Question: Do missed residues bias my kill probability?

A faulty developer nozzle leaves resist residues on our wafers, and they come in groups: some dies get several, many get none. Inspection records only a fraction of them. To estimate the probability that one residue kills a die, I compare the yield of dies with one recorded residue to the yield of dies with none, and take one minus the ratio. Both classes contain missed residues, so I expected their effect to cancel. A colleague says that it cancels for randomly scattered residues but not for grouped ones. Who is right, and how large is the error?

Answer

Your colleague is right, in the following sense. The missed residues cancel when every die has the same expected number of residues. When that expected number varies from die to die, a recorded residue marks the die as one that probably has more missed residues too. Their kills are then charged to the recorded residue, and your estimate comes out too high. The derivation below first treats any variation between dies, then a gamma distribution, which gives a closed formula.

1. Premises and notation

Take one die at random from the lot.

(a) The die has a residue rate Λ ≥ 0, its expected number of residues. Given Λ, the actual number N is Poisson distributed with mean Λ. The rate may differ between dies, and Λ > 0 has nonzero probability.

(b) Each residue is recorded with probability c, independently of the others, with 0 < c < 1. There are no false records. D is the number recorded and M the number missed, so N = D + M.

(c) Each residue kills the die with probability k, independently of the other residues and of whether it was recorded, with 0 < k < 1. One kill is enough to make the die fail.

(d) The die survives all other faults with probability y > 0, independently of everything above.

"Clustering" here means that Λ is not the same constant for all dies. Neighbouring dies may have related rates. This does not matter below, because every probability refers to a single randomly chosen die.

Let Y₀ be the probability that a die is good given D = 0, and Y₁ the same given D = 1. Your estimate, free of sampling noise, is

k_app = 1 − Y₁/Y₀.

The question is whether k_app equals k.

2. At a fixed rate, recorded and missed residues are independent

Given Λ, the event D = d and M = m requires d + m residues in total, of which d are recorded:

P(D=d, M=m | Λ) = e^(−Λ) Λ^(d+m)/(d+m)! × (d+m)!/(d! m!) × c^d (1−c)^m.

The factor (d+m)! cancels. Writing e^(−Λ) = e^(−cΛ) e^(−(1−c)Λ) and distributing the powers of Λ gives

P(D=d, M=m | Λ) = [e^(−cΛ) (cΛ)^d/d!] × [e^(−(1−c)Λ) ((1−c)Λ)^m/m!].

This is a product of two Poisson probabilities. At fixed Λ, therefore, D and M are independent, with means cΛ and (1−c)Λ.

Next, find the probability that none of the missed residues kills. Each of m missed residues is harmless with probability 1−k, so we average (1−k)^m over M:

Σ_m e^(−(1−c)Λ) [(1−c)Λ(1−k)]^m/m! = e^(−(1−c)Λ) e^((1−c)(1−k)Λ) = e^(−sΛ),

where

s = k(1−c).

The d recorded residues are all harmless with probability (1−k)^d, and the other faults contribute y. Hence

P(D=d, good | Λ) = y (1−k)^d e^(−(c+s)Λ) (cΛ)^d/d!.

If Λ has the same value for all dies, dividing by P(D=d | Λ) gives Y₀ = y e^(−sΛ) and Y₁ = y(1−k)e^(−sΛ). The ratio is 1−k, so k_app = k. This is the cancellation you expected.

3. What happens when the rate varies

Now average over the dies. Write E for this average and define, for t > 0,

L(t) = E[e^(−tΛ)], m(t) = −L′(t)/L(t) = E[Λ e^(−tΛ)]/E[e^(−tΛ)].

Differentiating inside the average is allowed: for t above any fixed positive value, Λe^(−tΛ) and Λ²e^(−tΛ) are bounded.

Averaging the results of section 2 for d = 0 and d = 1 gives

P(D=0) = L(c), P(D=0, good) = y L(c+s),
P(D=1) = −c L′(c), P(D=1, good) = −y(1−k) c L′(c+s).

Dividing the joint probabilities by the class probabilities,

Y₀ = y L(c+s)/L(c),
Y₁ = y(1−k) L′(c+s)/L′(c).

In the ratio Y₁/Y₀, the other-fault yield y drops out, and the remaining factors combine into m:

Y₁/Y₀ = (1−k) m(c+s)/m(c).

So the bias depends on how m changes between c and c+s. Its derivative is

m′(t) = −[L″(t)/L(t) − (L′(t)/L(t))²] = −V(t),

V(t) = E[Λ² e^(−tΛ)]/E[e^(−tΛ)] − m(t)².

V(t) is the variance of Λ when each die is weighted by e^(−tΛ). The weight is positive for every die, so V(t) is zero if Λ is constant and positive otherwise. Integrating m′ from c to c+s,

m(c+s) = m(c) − ∫ V(t) dt, with t running from c to c+s,

and therefore

k_app − k = (1−k) [1 − m(c+s)/m(c)] = (1−k)/m(c) × ∫ V(t) dt.

Since s > 0 and k < 1, this settles the matter under the premises of section 1: the bias is zero if and only if Λ is constant, and otherwise it is positive. No particular shape of the rate distribution was needed.

4. Why the missed residues fail to cancel

The same quantities show the mechanism. A die with no record has the average rate

E[Λ | D=0] = E[Λe^(−cΛ)]/E[e^(−cΛ)] = m(c).

For a die with one record, the Poisson probability supplies one more factor Λ:

E[Λ | D=1] = E[Λ²e^(−cΛ)]/E[Λe^(−cΛ)] = [V(c) + m(c)²]/m(c) = m(c) + V(c)/m(c).

The one-record dies thus have a higher average rate whenever Λ varies. At fixed Λ the mean number missed is (1−c)Λ, whatever D is, so these dies also have more missed residues, by (1−c)V(c)/m(c) on average. Independence at a fixed rate does not survive averaging over different rates.

5. The formula for gamma-distributed rates

Let Λ follow a gamma distribution with mean u > 0 and shape A > 0. Its density is

f(x) = (A/u)^A x^(A−1) e^(−Ax/u)/Γ(A), x > 0.

With the integral ∫ x^(A−1) e^(−wx) dx = Γ(A)/w^A over x from 0 to ∞, taken at w = A/u + t,

L(t) = (A/u)^A/(A/u + t)^A = (1 + ut/A)^(−A).

The first two derivatives at t = 0 give the mean −L′(0) = u and the variance L″(0) − L′(0)² = u²(A+1)/A − u² = u²/A. A small A therefore means strong clustering, and at fixed u the rate becomes constant as A → ∞.

Differentiating L at general t,

L′(t) = −u(1 + ut/A)^(−A−1),
m(t) = u/(1 + ut/A) = uA/(A + ut).

Then m(c+s)/m(c) = (A + cu)/(A + cu + su). Inserting s = k(1−c) gives the result:

k_app = 1 − (1−k) (A + cu)/(A + cu + k(1−c)u).

Subtracting k isolates the bias:

k_app − k = (1−k) [1 − (A + cu)/(A + cu + k(1−c)u)]
= k(1−k)(1−c)u/(A + cu + k(1−c)u).

Three consequences follow.

First, the bias tends to zero as A → ∞ with u, c and k fixed, because A then appears in the denominator alone.

Second, A and u matter through their ratio. Dividing numerator and denominator by u,

k_app = 1 − (1−k)(A/u + c)/(A/u + c + s).

The fraction equals 1 − s/(A/u + c + s), which rises with A/u. So k_app falls as A/u grows. What makes the bias small is a large A compared with u; a large A by itself is not enough if u grows with it.

Third, the bias is bounded. As A/u → 0,

k_app → 1 − (1−k)c/(c+s) = [s + kc]/(c+s) = k/(c + k(1−c)),

where s + kc = k was used. For every positive A and u, k_app therefore lies between k and k/(c + k(1−c)).

6. Correcting the estimate

The formula can be solved for k. Write B = A + cu and r = 1 − k_app. Then

r[B + k(1−c)u] = (1−k)B.

Collecting the terms in k,

k[B + r(1−c)u] = (1−r)B,

and so

k = k_app (A + cu)/(A + cu + (1−k_app)(1−c)u).

This needs A, u and c. The recorded counts supply part of that. Given Λ, D is Poisson with mean cΛ, and cΛ is gamma distributed with shape A and mean cu. The distribution of D thus depends on A and on the product cu, with

mean of D = cu,
variance of D = E[cΛ] + Var(cΛ) = cu + (cu)²/A.

You can get A and cu from these two moments. The counts alone cannot separate c from u, so the capture rate needs a separate determination, for example a second inspection that finds all residues on a sample of dies.

7. Numerical illustration: a model lot

Consider a model lot of 10000 dies with these assumed parameters:

Mean number of residues per die: u = 2
Cluster parameter: A = 0.5
Capture rate: c = 0.5
True kill probability: k = 0.2
Yield against other faults: y = 0.9

The probability that a missed-or-recorded residue is both missed and fatal is s = k(1−c) = 0.100. With the gamma form of L, the class probabilities from section 3 are

P(D=0) = (1 + cu/A)^(−A) = 0.577,
P(D=1) = cu(1 + cu/A)^(−A−1) = 0.192.

Let ρ = (A + cu)/(A + cu + su) = 0.882. The yields of section 3 become

Y₀ = yρ^A = 0.845,
Y₁ = y(1−k)ρ^(A+1) = 0.597.

The expected contents of the two classes are:

No recorded residue: 5774 dies, of which 4881 are good.
One recorded residue: 1925 dies, of which 1148 are good.

Your comparison then yields

k_app = 1 − Y₁/Y₀ = 1 − (1−k)ρ = 0.294,

which is 1.47 times the true value of 0.2. The upper bound from section 5 is 0.333.

The hidden residues explain the excess. From section 4, with V(c)/m(c) = u/(A + cu) for the gamma distribution, the mean numbers missed are

no record: (1−c)uA/(A + cu) = 0.333 per die,
one record: (1−c)u(A+1)/(A + cu) = 1 per die.

Inserting k_app, A, u and c into the correction of section 6 gives k = 0.200, the value assumed at the start. If all dies in the model lot had the same rate u, the uncorrected comparison would already have given this value.

The estimate k_app is compared with the true kill probability k = 0.2 (horizontal line) at three capture rates c, plotted against the cluster parameter A with u = 2 held fixed. Every curve lies above the true value, and the excess is largest where clustering is strong (small A) and few residues are recorded. As A grows, all three curves fall towards k.

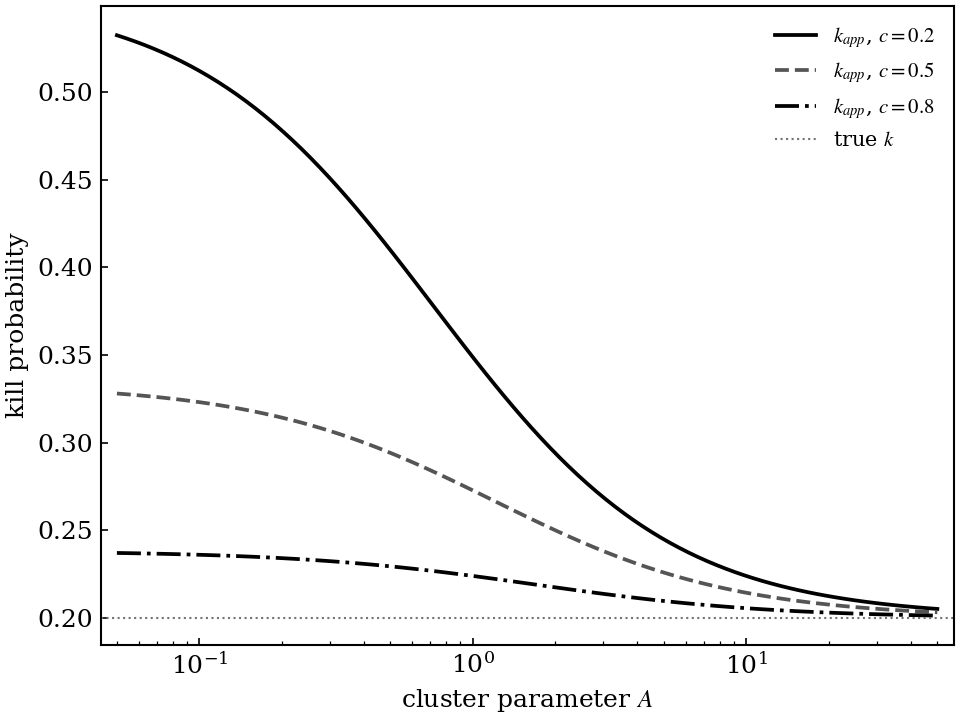

